\section*{Variance rule for alloy-broadened levels}

\subsection*{1. Model and conventions}

Take the gold acceptor in an n-type dilute alloy Si$_{1-x}$Ge$_x$ as a model electron trap. The trap is negative when filled and neutral after it has emitted its electron to the conduction band. The activation energy $E>0$ is counted from the trap level up to the band edge. At fixed temperature $T$ a trap of energy $E$ emits at the rate
\begin{equation}
e(E)=\nu\,\mathrm{e}^{-E/kT},
\end{equation}
with the same prefactor $\nu$ for every trap. Alloy disorder spreads $E$ as a Gaussian $g(E)$ of mean $\bar E$ and standard deviation $s_E$. The Gaussian is taken over all real $E$.

\textbf{From charge to capacitance.} Let the junction be one-sided, with area $A$, permittivity $\varepsilon$, uniform density $N_D$ of ionised donors and fixed total band bending $\varphi$ (in volts). Let the filled traps have uniform density $n(t)$ throughout the depletion layer. The space charge density is $q(N_D-n)$, so
\begin{equation}
C(t)=A\sqrt{\frac{q\varepsilon\,[N_D-n(t)]}{2\varphi}} .
\end{equation}
To first order in $n/N_D$,
\begin{equation}
C(\infty)-C(t)=C(\infty)\,\frac{n(t)}{2N_D}.
\end{equation}
The capacitance rises as the traps empty. Its normalised distance from the final value is the filled fraction,
\begin{equation}
\Phi(t)=\frac{C(\infty)-C(t)}{C(\infty)-C(0)}=\frac{n(t)}{n(0)} .
\end{equation}

\textbf{Filled fraction.} All traps are filled at $t=0$, and no electron is recaptured afterwards. A trap of energy $E$ is then still filled at time $t$ with probability $\mathrm{e}^{-e(E)t}$, and
\begin{equation}
\Phi(t)=\int_{-\infty}^{\infty} g(E)\,\mathrm{e}^{-e(E)t}\,dE .
\end{equation}

\textbf{Spectrum.} Let $\ell=\ln(t/t_0)$ with a constant reference time $t_0$. The isothermal spectrum is $S=t\,dC/dt=dC/d\ell$, which is positive here. Divided by its area it becomes
\begin{equation}
f(\ell)=\frac{S}{\int S\,d\ell}=-\frac{d\Phi}{d\ell}
=\int g(E)\,e(E)\,t\,\mathrm{e}^{-e(E)t}\,dE .
\end{equation}
The curve $-t\,dC/dt$ has the opposite sign and the same $f$, since the sign cancels in the ratio. Moments are $\langle \ell^n\rangle=\int \ell^n f\,d\ell$, and $V=\langle\ell^2\rangle-\langle\ell\rangle^2$. A change of $t_0$ shifts $\ell$ and leaves $V$ unchanged.

\textbf{Claim.}
\begin{equation}
V=\frac{\pi^2}{6}+\left(\frac{s_E}{kT}\right)^2 .
\end{equation}
The first term is the variance of $\ell$ for a single energy. The second is the variance of $E/kT$. Below, $w=(s_E/kT)^2$.

\subsection*{2. First derivation: generating function}

\textbf{Step 1: one energy.} Define
\begin{equation}
M(p)=\int_{-\infty}^{\infty}\mathrm{e}^{p\ell}f(\ell)\,d\ell ,\qquad p>-1 .
\end{equation}
For a single energy $f\,d\ell=e\,\mathrm{e}^{-et}dt$. With $u=et$,
\begin{equation}
\int_0^\infty \left(\frac{t}{t_0}\right)^{p} e\,\mathrm{e}^{-et}\,dt
=(e t_0)^{-p}\int_0^\infty u^p\mathrm{e}^{-u}\,du
=(e t_0)^{-p}\,\Gamma(1+p).
\end{equation}

\textbf{Step 2: average over energy.} The integrand is positive, so the order of integration may be exchanged. The rate law gives $(et_0)^{-p}=(\nu t_0)^{-p}\mathrm{e}^{pE/kT}$. Completing the square in the Gaussian gives
\begin{equation}
\int g(E)\,\mathrm{e}^{pE/kT}\,dE=\exp\!\left(\frac{p\bar E}{kT}+\frac{p^2w}{2}\right).
\end{equation}
Therefore
\begin{equation}
\ln M(p)=\ln\Gamma(1+p)+p\left[\frac{\bar E}{kT}-\ln(\nu t_0)\right]+\frac{p^2w}{2}.
\end{equation}

\textbf{Step 3: differentiate at $p=0$.} Since $M(0)=1$, the first derivative of $\ln M$ is the mean and the second is $M''(0)-M'(0)^2=V$. Weierstrass's product for the gamma function reads, in logarithmic form,
\begin{equation}
\ln\Gamma(1+p)=-\gamma p+\sum_{n=1}^{\infty}\left[\frac pn-\ln\!\left(1+\frac pn\right)\right],
\end{equation}
where $\gamma$ is Euler's constant. For $|p|<1$ it may be differentiated term by term:
\begin{equation}
\frac{d}{dp}\ln\Gamma(1+p)\Big|_0=-\gamma,\qquad
\frac{d^2}{dp^2}\ln\Gamma(1+p)\Big|_0=\sum_{n=1}^\infty\frac1{n^2}=\frac{\pi^2}{6}.
\end{equation}
The last equality is Euler's sum. Hence
\begin{equation}
\langle\ell\rangle=\frac{\bar E}{kT}-\ln(\nu t_0)-\gamma,\qquad
V=\frac{\pi^2}{6}+w .
\end{equation}
This is the claim.

\textbf{By-product.} The third derivative is the third central moment. The Gaussian term is quadratic in $p$ and drops out, which leaves
\begin{equation}
\langle(\ell-\langle\ell\rangle)^3\rangle=-2\sum_{n=1}^\infty\frac{1}{n^3}=-2\zeta(3).
\end{equation}
A Gaussian spread changes the variance and leaves this moment fixed.

\subsection*{3. Second derivation: diffusion in log time}

This route uses neither the gamma function nor Euler's sum. It follows the spectrum as $w$ grows from zero, then finds the starting variance from a pair of emission events.

\textbf{Step 1: diffusion equation.} Let $a=\bar E/kT-\ln(\nu t_0)$ and $v=(E-\bar E)/kT$. Then $et=\mathrm{e}^{\ell-a-v}$. With
\begin{equation}
r(y)=\mathrm{e}^{y}\exp(-\mathrm{e}^{y}),\qquad
G_w(v)=\frac{\mathrm{e}^{-v^2/2w}}{\sqrt{2\pi w}},
\end{equation}
the spectrum is
\begin{equation}
f(\ell;w)=\int_{-\infty}^{\infty}G_w(v)\,r(\ell-a-v)\,dv .
\end{equation}
Direct differentiation gives
\begin{equation}
\frac{\partial G_w}{\partial w}=\left(\frac{v^2}{2w^2}-\frac1{2w}\right)G_w=\frac12\frac{\partial^2G_w}{\partial v^2}.
\end{equation}
Insert this under the integral and integrate by parts twice. Two derivatives with respect to $v$ act on $r(\ell-a-v)$ as two derivatives with respect to $\ell$, so
\begin{equation}
\frac{\partial f}{\partial w}=\frac12\frac{\partial^2 f}{\partial\ell^2}.
\end{equation}

\textbf{Step 2: growth of the variance.} The function $r$ and its first two derivatives are bounded by a constant times $\mathrm{e}^{-|y|}$. Because $|\ell-a-v|\ge|\ell-a|-|v|$, the function $f$ and its derivatives are bounded by a constant times $\mathrm{e}^{-|\ell-a|}$, and all boundary terms below vanish. Then
\begin{align}
\frac{d}{dw}\int \ell f\,d\ell&=\frac12\int\ell f''\,d\ell=0,\\
\frac{d}{dw}\int \ell^2f\,d\ell&=\frac12\int\ell^2f''\,d\ell=\int f\,d\ell=1 .
\end{align}
So $dV/dw=1$ for $w>0$. With $v=\sqrt w\,\eta$ the weight in $\eta$ no longer depends on $w$. The exponential bound then permits the limit $w\to0$ inside the moments, and
\begin{equation}
V(w)=V(0)+w .
\end{equation}

\textbf{Step 3: a pair of events.} $V(0)$ is the variance of the density $r$. Draw $y_1$ and $y_2$ independently from $r$ and let $d=y_1-y_2$. Then $\langle d\rangle=0$ and $V(0)=\langle d^2\rangle/2$. With $u=\mathrm{e}^{y}$ the density of $d$ is
\begin{equation}
h(d)=\int r(y+d)\,r(y)\,dy
=\mathrm{e}^{d}\int_0^\infty u\,\mathrm{e}^{-(1+\mathrm{e}^d)u}\,du
=\frac{\mathrm{e}^{d}}{(1+\mathrm{e}^{d})^2}.
\end{equation}
It is even in $d$ and has unit area.

\textbf{Step 4: contour.} Let $J=\int d^2h(d)\,\mathrm{d}d$. Integrate $z^3h(z)$ counterclockwise around the rectangle with horizontal sides $\mathrm{Im}\,z=0$ and $\mathrm{Im}\,z=2\pi$. The function $h$ has period $2\pi\mathrm{i}$, and the vertical sides contribute nothing when moved to infinity. The enclosed pole is at $z=\mathrm{i}\pi$. With $z=\mathrm{i}\pi+\eta$,
\begin{equation}
h=-\frac{1}{4\sinh^2(\eta/2)}=-\frac1{\eta^2}+O(1),
\end{equation}
so the residue of $z^3h$ is $-3(\mathrm{i}\pi)^2=3\pi^2$. The residue theorem gives
\begin{equation}
\int_{-\infty}^{\infty}\left[y^3-(y+2\pi\mathrm{i})^3\right]h(y)\,dy=2\pi\mathrm{i}\cdot3\pi^2 .
\end{equation}
The cubic terms cancel, and the linear term vanishes because $h$ is even. What remains is
\begin{equation}
-6\pi\mathrm{i}\,J+8\pi^3\mathrm{i}=6\pi^3\mathrm{i}
\quad\Longrightarrow\quad J=\frac{\pi^2}{3}.
\end{equation}
Hence $V(0)=J/2=\pi^2/6$, and $V=\pi^2/6+w$. This is the claim again.

\subsection*{4. What each route assumes}

\textbf{Both routes.}
\begin{itemize}
\item The capacitance change is linear in the filled density, and every trap has the same weight.
\item All traps start filled, none is refilled, and $T$ is constant.
\item The prefactor $\nu$ is the same for all traps.
\item The moments cover the whole spectrum in $\ell$.
\end{itemize}

\textbf{First route.} It needs $M(p)$ to be finite in an interval around $p=0$. The Gaussian enters through its average of $\mathrm{e}^{pE/kT}$ alone. For another distribution with finite exponential averages, $p^2w/2$ is replaced by the logarithm of the average of $\mathrm{e}^{p(E-\bar E)/kT}$. Its second derivative at $p=0$ is still $(s_E/kT)^2$, so the variance rule survives the change of shape. The constant $\pi^2/6$ rests on Weierstrass's product and Euler's sum.

\textbf{Second route.} It needs the Gaussian shape at every step in $w$, because the diffusion equation belongs to that family. The constant $\pi^2/6$ rests on the independence of two draws and on the residue theorem.

\textbf{Dropping the common prefactor.} Let $\nu$ vary from trap to trap, jointly with $E$, with finite exponential averages. The first route then averages $\mathrm{e}^{p[E/kT-\ln(\nu t_0)]}$ and gives
\begin{equation}
V=\frac{\pi^2}{6}+\mathrm{Var}\!\left(\frac{E}{kT}-\ln(\nu t_0)\right).
\end{equation}
If $\nu=\nu_0\mathrm{e}^{E/\epsilon}$ with constant $\nu_0$ and $\epsilon$, then
\begin{equation}
V-\frac{\pi^2}{6}=s_E^2\left(\frac1{kT}-\frac1\epsilon\right)^2 .
\end{equation}
Reading this excess with the constant-prefactor rule returns $s_E|1-kT/\epsilon|$ in place of $s_E$. At 250 K and an assumed $\epsilon$ of 100 meV the factor is 0.785.

\subsection*{5. Spread from alloy disorder}

\textbf{Site model.} Let $Z$ lattice sites around the trap be occupied independently, each by Ge with probability $x$. Let each Ge atom on them add $\delta$ to $E$. One site contributes the variance $x(1-x)\delta^2$, and independent contributions add:
\begin{equation}
s_E^2=Zx(1-x)\,\delta^2 .
\end{equation}
The number of Ge atoms is binomial, not Gaussian. By Section 4 the variance rule holds for it as well. The third central moment of one site is $x(1-x)(1-2x)\delta^3$, so that of the spectrum becomes
\begin{equation}
\langle(\ell-\langle\ell\rangle)^3\rangle=-2\zeta(3)+Zx(1-x)(1-2x)\left(\frac{\delta}{kT}\right)^3 .
\end{equation}

\textbf{Numbers for the model.} Take $x=$ 0.05, assumed $Z=$ 40 and assumed $\delta=$ 15 meV. Then $s_E=$ 20.7 meV. At 250 K, $kT=$ 21.5 meV, $w=$ 0.921 and $V=$ 2.57. The third central moment is −1.83 for the binomial and −2.40 for a Gaussian of equal variance. The variance measures the spread, and the third moment separates these two shapes.

With $s_E$ held fixed, the energy share $w/V$ falls as $T$ rises:

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $w$ & $V$ & $w/V$ (\%)\\
\hline
200 & 1.44 & 3.08 & 46.7\\
250 & 0.921 & 2.57 & 35.9\\
300 & 0.640 & 2.28 & 28.0
\end{tabular}
\end{center}

\subsection*{6. From transient to energy spread}

\textbf{Variance without differentiation.} Let the record start at $\ell_a$ with $\Phi=1$ and end at $\ell_b$ with $\Phi=0$. Measure log time from the start, $\ell'=\ell-\ell_a$. Integration by parts gives
\begin{equation}
\langle\ell'\rangle=\int_{\ell_a}^{\ell_b}\Phi\,d\ell,\qquad
\langle\ell'^2\rangle=2\int_{\ell_a}^{\ell_b}(\ell-\ell_a)\,\Phi\,d\ell .
\end{equation}
Therefore
\begin{equation}
V=2\int_{\ell_a}^{\ell_b}(\ell-\ell_a)\Phi\,d\ell-\left(\int_{\ell_a}^{\ell_b}\Phi\,d\ell\right)^2 .
\end{equation}

\textbf{Area outside a window.} Let $\bar\tau=\nu^{-1}\mathrm{e}^{\bar E/kT}$. The Gaussian averages are $\langle e\rangle=\mathrm{e}^{w/2}/\bar\tau$ and $\langle 1/e\rangle=\bar\tau\,\mathrm{e}^{w/2}$. Since $1-\mathrm{e}^{-u}\le u$ and $\mathrm{e}^{-u}\le1/u$ for $u>0$,
\begin{equation}
1-\Phi(t_a)\le\frac{t_a}{\bar\tau}\,\mathrm{e}^{w/2},\qquad
\Phi(t_b)\le\frac{\bar\tau}{t_b}\,\mathrm{e}^{w/2}.
\end{equation}
These bound the spectral area before $t_a$ and after $t_b$. For assumed $\bar E=$ 0.5 eV and assumed $\nu=$ 10¹² s$^{-1}$, with a Gaussian of the above $s_E$ at 250 K, $\bar\tau=$ 12.0 ms. A window from 10 $\mu$s to 10 s loses at most 0.13\,\% of the area at the early end and 0.19\,\% at the late end.

\textbf{One temperature.} Inverting the rule gives
\begin{equation}
s_E=kT\sqrt{V-\frac{\pi^2}{6}},\qquad
\Delta s_E=\frac{(kT)^2}{2s_E}\,\Delta V ,
\end{equation}
the second to first order in the uncertainty $\Delta V$. A made-up reading $V=$ 2.60 with $\Delta V=$ 0.05 at 250 K yields $s_E=$ 21.1 meV with $\Delta s_E=$ 0.55 meV. Assigning the whole variance to energy would return 34.7 meV.

\textbf{Two temperatures.} If $s_E$ does not depend on $T$, then $V=V_0+B/T^2$ with $B=(s_E/k)^2$. Readings $V_1$ at $T_1$ and $V_2$ at $T_2$ give
\begin{equation}
V_0=\frac{T_1^2V_1-T_2^2V_2}{T_1^2-T_2^2},\qquad
s_E=k\sqrt{\frac{V_1-V_2}{T_1^{-2}-T_2^{-2}}} .
\end{equation}
The model requires $V_0=\pi^2/6$. Equal and independent uncertainties $\Delta V$ give
\begin{equation}
\Delta V_0=\frac{\sqrt{T_1^4+T_2^4}}{|T_1^2-T_2^2|}\,\Delta V .
\end{equation}
Made-up readings are 2.87 at 220 K and 2.40 at 280 K, with $\Delta V=$ 0.05. They yield $s_E=$ 21.0 meV and $V_0=$ 1.64, with $\Delta V_0=$ 0.15. The required value 1.64 lies within this uncertainty. A temperature-independent spread of $\ln\nu$, uncorrelated with $E$, would add its variance to $V_0$ and leave $B$ unchanged.

\subsection*{7. Problems}

\textbf{Problem 1.} Half of the traps have energy $\bar E-s_E$ and half have $\bar E+s_E$. Find $V$, and a quantity that separates this pair from a Gaussian of the same $s_E$.

\textit{Solution.} The energy variance is $s_E^2$, so $V=\pi^2/6+w$ in both cases. Both distributions are symmetric, so the third moments agree too. Go to the fourth derivative of $\ln M$ at $p=0$, called $\kappa_4$. The gamma function contributes $6\sum n^{-4}=6\zeta(4)$. The Gaussian adds nothing. The pair contributes the fourth derivative of $\ln\cosh(p\sqrt w)$, which is $-2w^2$. Hence
\begin{equation}
\kappa_4=6\zeta(4)\ \text{(Gaussian)},\qquad
\kappa_4=6\zeta(4)-2w^2\ \text{(pair)} .
\end{equation}
For $w=$ 0.921 these are 6.49 and 4.80.

\textbf{Problem 2.} At which temperature do the intrinsic and energy terms contribute equally?

\textit{Solution.} Setting $(s_E/kT)^2=\pi^2/6$ gives
\begin{equation}
T_{\mathrm{eq}}=\frac{\sqrt6\,s_E}{\pi k}.
\end{equation}
For the $s_E$ of Section 5, $T_{\mathrm{eq}}=$ 187 K. Below it the energy term is the larger one.

Temperature is varied in the plot of $V$ and its two terms, with $s_E$ held fixed at 20.7 meV. The energy term falls as $T$ rises and crosses the constant intrinsic term at $T_{\mathrm{eq}}$, while $V$ moves down towards $\pi^2/6$.

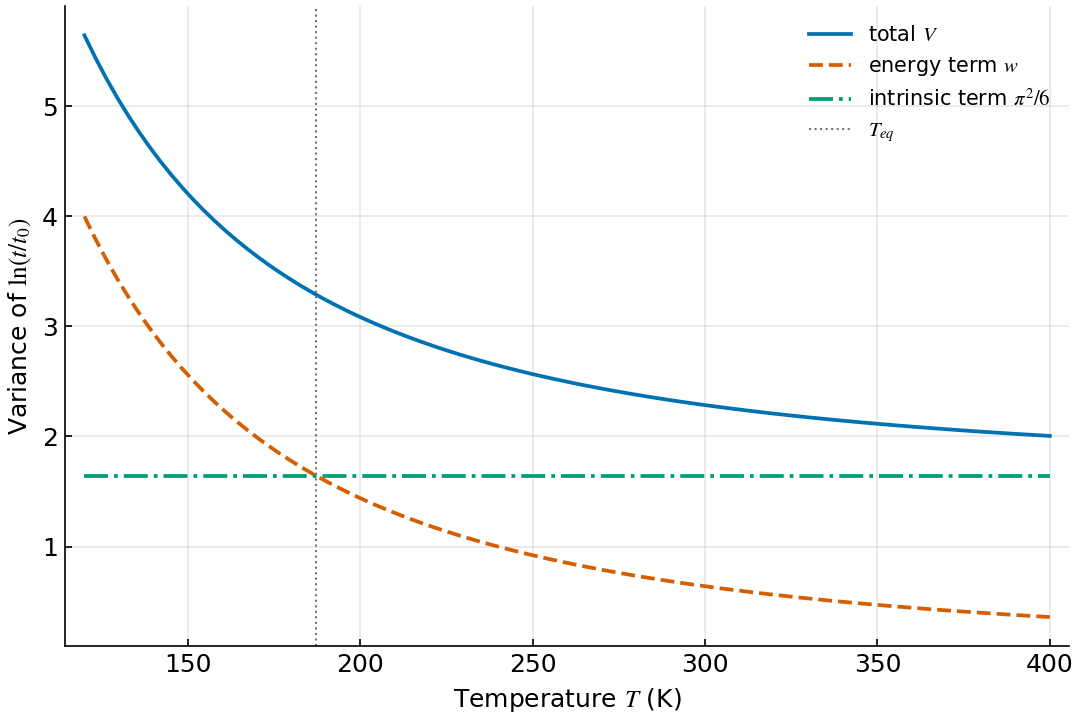

